# Process tomography when one input state is wrong

Linear inversion reconstructs a quantum operation from the outputs of known input states. The assumption examined here is that the states sent in are the states written into the inversion.

## 1. The inversion

Let $\Phi$ be a completely positive, trace-preserving linear map on a $d$-dimensional system. Choose $d^2$ operators with $\mathrm{Tr}(E_m^\dagger E_n)=d\,\delta_{mn}$ and $E_0=I$. Then

$$\Phi(\rho)=\sum_{mn}\chi_{mn}E_m\rho E_n^\dagger ,\tag{1}$$

with $\chi$ Hermitian and positive semidefinite. Trace preservation requires $\sum_{mn}\chi_{mn}E_n^\dagger E_m=I$, and the trace of this condition gives $\mathrm{Tr}\,\chi=1$.

> **Predict.** How many real parameters are free, and how many input states fix them?

A Hermitian $\chi$ has $d^4$ real parameters. Trace preservation imposes $d^2$ real equations, while positivity adds inequalities. That leaves $d^4-d^2$ parameters: 12 for a qubit and 240 for two qubits. By linearity, $d^2$ linearly independent inputs fix $\Phi$, and their unit-trace outputs supply $d^2(d^2-1)$ numbers, the same count.

Orthogonality of the $E_m$ inverts (1):

$$\chi_{mn}=\frac1{d^2}\sum_{jk}\langle j|E_m^\dagger\,\Phi(|j\rangle\langle k|)\,E_n|k\rangle .\tag{2}$$

For a qubit take the Pauli basis in the order $I,X,Y,Z$. Use the input projectors $\rho_0=|0\rangle\langle0|$, $\rho_1=|1\rangle\langle1|$, $\rho_+=(I+X)/2$ and $\rho_{+i}=(I+Y)/2$. Since $|0\rangle\langle1|=(X+iY)/2$,

$$\Phi(|0\rangle\langle1|)=\Phi(\rho_+)+i\,\Phi(\rho_{+i})-\frac{1+i}{2}\left[\Phi(\rho_0)+\Phi(\rho_1)\right],\tag{3}$$

and $\Phi(|1\rangle\langle0|)$ is its adjoint.

To compare $\Phi$ with a unitary target $U_0=\sum_m u_mE_m$, let $|\Omega\rangle=\sum_j|jj\rangle/\sqrt d$ and $|\Omega_0\rangle=(I\otimes U_0)|\Omega\rangle$. Because $\langle\Omega_0|I\otimes E_m|\Omega\rangle=u_m^*$, the entanglement fidelity is

$$F_e=\langle\Omega_0|(\mathrm{id}\otimes\Phi)(|\Omega\rangle\langle\Omega|)|\Omega_0\rangle=\mathrm{Tr}(\chi\chi_{\rm ideal}),\qquad(\chi_{\rm ideal})_{mn}=u_mu_n^* .$$

## 2. Where the assumption enters

Let $|0\rangle$ and $|1\rangle$ be horizontal and vertical polarization. Model a quartz wave plate as a lossless retarder with these axes:

$$U(\delta)=e^{-i\delta Z/2}=\cos\frac\delta2\,I-i\sin\frac\delta2\,Z .$$

The plate under test is a half-wave plate with retardance $\delta=\pi+\varepsilon$. Its target is $U(\pi)=-iZ$, so

$$F_e=\chi_{ZZ}=\cos^2(\varepsilon/2).$$

Take $\rho_0$, $\rho_1$ and $\rho_+$ to be prepared without error, and all outputs to be measured without error or sampling noise. The circular input is made by passing $\rho_+$ through a quarter-wave plate of retardance $\pi/2+\eta$. Both errors are in radians, with $|\varepsilon|,|\eta|<\pi/2$. The fourth input is therefore

$$\rho_\eta=\tfrac12\left(I-\sin\eta\,X+\cos\eta\,Y\right).$$

The assumption enters in (3), where the measured $\Phi(\rho_\eta)$ is put in the place of $\Phi(\rho_{+i})$.

> **Predict.** The inversion still returns a linear map $\hat\Phi$. Is it a physical operation?

Define the linear map $\Lambda$ that takes each nominal input to the actual one. It fixes $I$, $X$ and $Z$ and sends $Y$ to $\cos\eta\,Y-\sin\eta\,X$. The maps $\hat\Phi$ and $\Phi\circ\Lambda$ agree on four independent inputs, so

$$\hat\Phi=\Phi\circ\Lambda .$$

This map preserves trace and Hermiticity. However, $\Lambda$ turns the unit Bloch vectors $(1,\pm1,0)/\sqrt2$ into vectors of squared length $1\mp\sin\eta$, and the plate preserves length. For $\eta\ne0$ one of them leaves the Bloch ball, so $\hat\Phi$ is not positive.

## 3. The first correction to $\chi$

Write $C=\cos(\eta/2)$ and $S=\sin(\eta/2)$. With the actual inputs, the combination in (3) becomes

$$\rho_++i\rho_\eta-\frac{1+i}{2}I=Ce^{-i\eta/2}\,|0\rangle\langle1|-iSe^{i\eta/2}\,|1\rangle\langle0| .$$

The plate multiplies $|0\rangle\langle1|$ by $e^{-i\delta}$ and $|1\rangle\langle0|$ by $e^{i\delta}$, and leaves $\rho_0$ and $\rho_1$ unchanged. With $\theta=\delta+\eta/2$,

$$\hat\Phi(|0\rangle\langle1|)=A\,|0\rangle\langle1|+B\,|1\rangle\langle0|,\qquad A=Ce^{-i\theta},\quad B=-iSe^{i\theta}.\tag{4}$$

> **Predict.** The true $\chi$ lies in the $I,Z$ block. Where does $B$ go?

Turning $|0\rangle\langle1|$ into $|1\rangle\langle0|$ takes a flip on each side, so $B$ fills the $X,Y$ block. Inserting (4) into (2) gives

$$\hat\chi=\frac12\begin{pmatrix}1+C\cos\theta&0&0&iC\sin\theta\\0&S\sin\theta&-S\cos\theta&0\\0&-S\cos\theta&-S\sin\theta&0\\-iC\sin\theta&0&0&1-C\cos\theta\end{pmatrix}.\tag{5}$$

At $\eta=0$ this is the true $\chi$. Differentiating there yields the first correction:

$$\hat\chi-\chi=\frac\eta4\begin{pmatrix}-\sin\delta&0&0&i\cos\delta\\0&\sin\delta&-\cos\delta&0\\0&-\cos\delta&-\sin\delta&0\\-i\cos\delta&0&0&\sin\delta\end{pmatrix}+O(\eta^2).$$

The $I,Z$ block of (5) has eigenvalues $(1\pm C)/2$, whose eigenvectors are the Pauli coefficients of $U(\theta)$ and $U(\theta+\pi)$. Reading the retardance from the dominant eigenvector gives the apparent error

$$\hat\varepsilon=\varepsilon+\eta/2 .$$

The $X,Y$ block is traceless, with eigenvalues $\pm S/2$. The smallest eigenvalue of $\hat\chi$ is thus

$$\lambda_{\min}=-\tfrac12|\sin(\eta/2)|=-|\eta|/4+O(|\eta|^3).\tag{6}$$

It is of first order in the preparation error and independent of the retardance under test.

## 4. The correction to the fidelity

> **Predict.** Can a faulty input make the plate look better than it is?

Setting $\delta=\pi+\varepsilon$ in the $ZZ$ entry of (5) gives

$$\hat F_e=\frac{2+\cos\varepsilon+\cos(\varepsilon+\eta)}{4},\tag{7}$$

so that

$$\hat F_e-F_e=-\frac\eta4\sin\varepsilon-\frac{\eta^2}{8}\cos\varepsilon+O(\eta^3).\tag{8}$$

By (7), the plate looks better whenever $|\varepsilon+\eta|<|\varepsilon|$. To second order in both errors, the infidelity is

$$1-\hat F_e\simeq\frac{\varepsilon^2}{4}+\frac{\varepsilon\eta}{4}+\frac{\eta^2}{8}.$$

The first term is the true infidelity at this order. For $\varepsilon\neq0$ the relative bias is then $\eta/\varepsilon+\eta^2/(2\varepsilon^2)$, which is set by the ratio of the two errors.

> **Predict.** Delete the negative eigenvalue and rescale to unit trace. Does this recover the plate?

The positive eigenvector of the $X,Y$ block is a real unit vector $(n_x,n_y)$, and $n_xX+n_yY$ is unitary. The clipped matrix therefore describes a mixture of three unitaries, a physical operation. Deletion raises the trace to $1+|S|/2$ and leaves the $I,Z$ block untouched. After rescaling, $\hat\varepsilon$ keeps its bias and

$$F_{\rm clip}=\frac{\hat F_e}{1+|S|/2}=\hat F_e\left[1-\frac{|\eta|}{4}+O(\eta^2)\right].\tag{9}$$

Clipping adds a first-order loss that persists at $\varepsilon=0$, where the linear term of (8) vanishes.

## 5. Size for the model plate

Assume $\varepsilon=$ 0.04 rad for the half-wave plate and an error of magnitude 0.02 rad for the quarter-wave plate. Both are model parameters, so the results belong to the model and involve no material constant of quartz.

> **Predict.** With $|\eta|$ half of $\varepsilon$, which distorts the infidelity more, the wrong input or the clipping?

| Quantity | $\eta=0$ | $\eta=$ +0.02 rad | $\eta=$ −0.02 rad |
|---|---|---|---|
| $\hat\varepsilon$ (rad) | 0.040 | 0.050 | 0.030 |
| $\lambda_{\min}$, from (6) | 0 | −0.00500 | −0.00500 |
| $1-\hat F_e$, from (7) | 4.00 × 10⁻⁴ | 6.50 × 10⁻⁴ | 2.50 × 10⁻⁴ |
| $1-F_{\rm clip}$, from (9) | 4.00 × 10⁻⁴ | 0.00562 | 0.00522 |

For positive $\eta$, the linear term of (8) adds 2.00 × 10⁻⁴ to the infidelity and the quadratic term adds 5.00 × 10⁻⁵. The full expression (7) overstates the infidelity by 62.5%. For negative $\eta$ it understates it by 37.5%.

Clipping is the larger distortion for both signs. It returns 14.1 and 13.1 times the true infidelity, respectively.

Clipping moves the infidelity away from its true value at much smaller $|\eta|$ than the wrong input alone does, as the plot of (7) and (9) shows for both signs of $\eta$ at fixed $\varepsilon=$ 0.04 rad. The clipped infidelity has already doubled near $|\eta|=\varepsilon^2=$ 0.0016 rad. The unclipped one changes by such a factor only when $|\eta|$ is comparable to $\varepsilon$, rising for positive $\eta$ and dipping to half the true value at $\eta=-\varepsilon$.

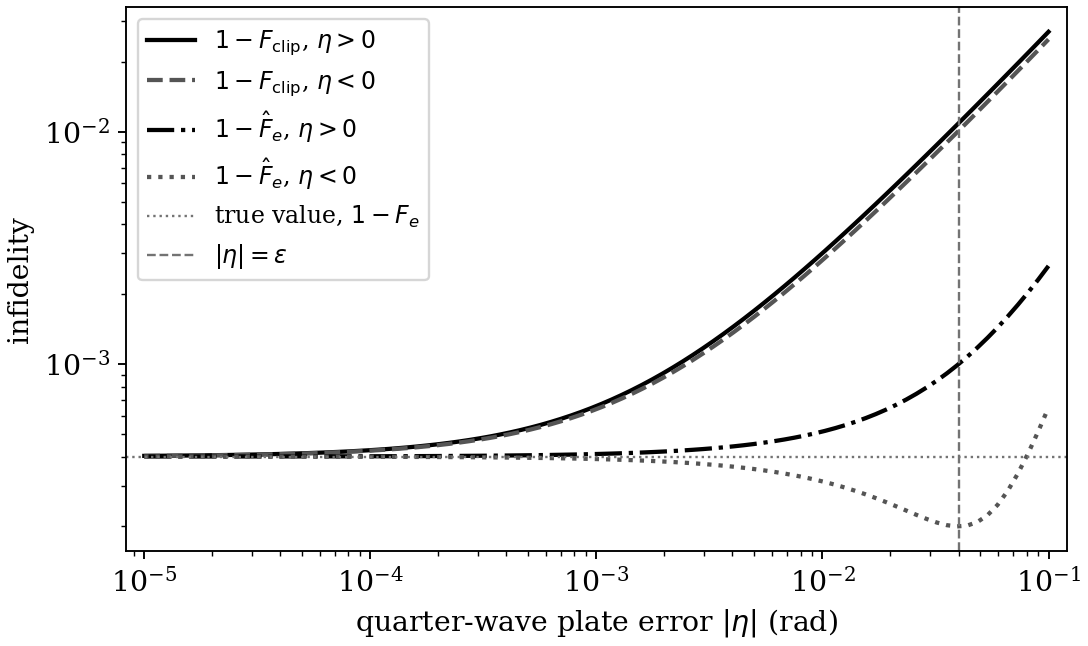

## 6. Removing the bias

> **Predict.** What should replace (3) if $\eta$ is known?

The four actual inputs are linearly independent as long as $\cos\eta\ne0$. Solving the expression for $\rho_\eta$ for $Y$, and writing $M=[\Phi(\rho_0)+\Phi(\rho_1)]/2$, gives

$$\Phi(|0\rangle\langle1|)=(1+i\tan\eta)\left[\Phi(\rho_+)-M\right]+\frac{i}{\cos\eta}\left[\Phi(\rho_\eta)-M\right].\tag{10}$$

This holds for any linear $\Phi$ and reduces to (3) at $\eta=0$. If the device is known to be a retarder of the form $U(\delta)$, the same data also determine $\eta$, because (4) implies $\tan(\eta/2)=iB/A^*$. With that value, (10) and (2) return the true $\chi$ and $F_e=\cos^2(\varepsilon/2)$.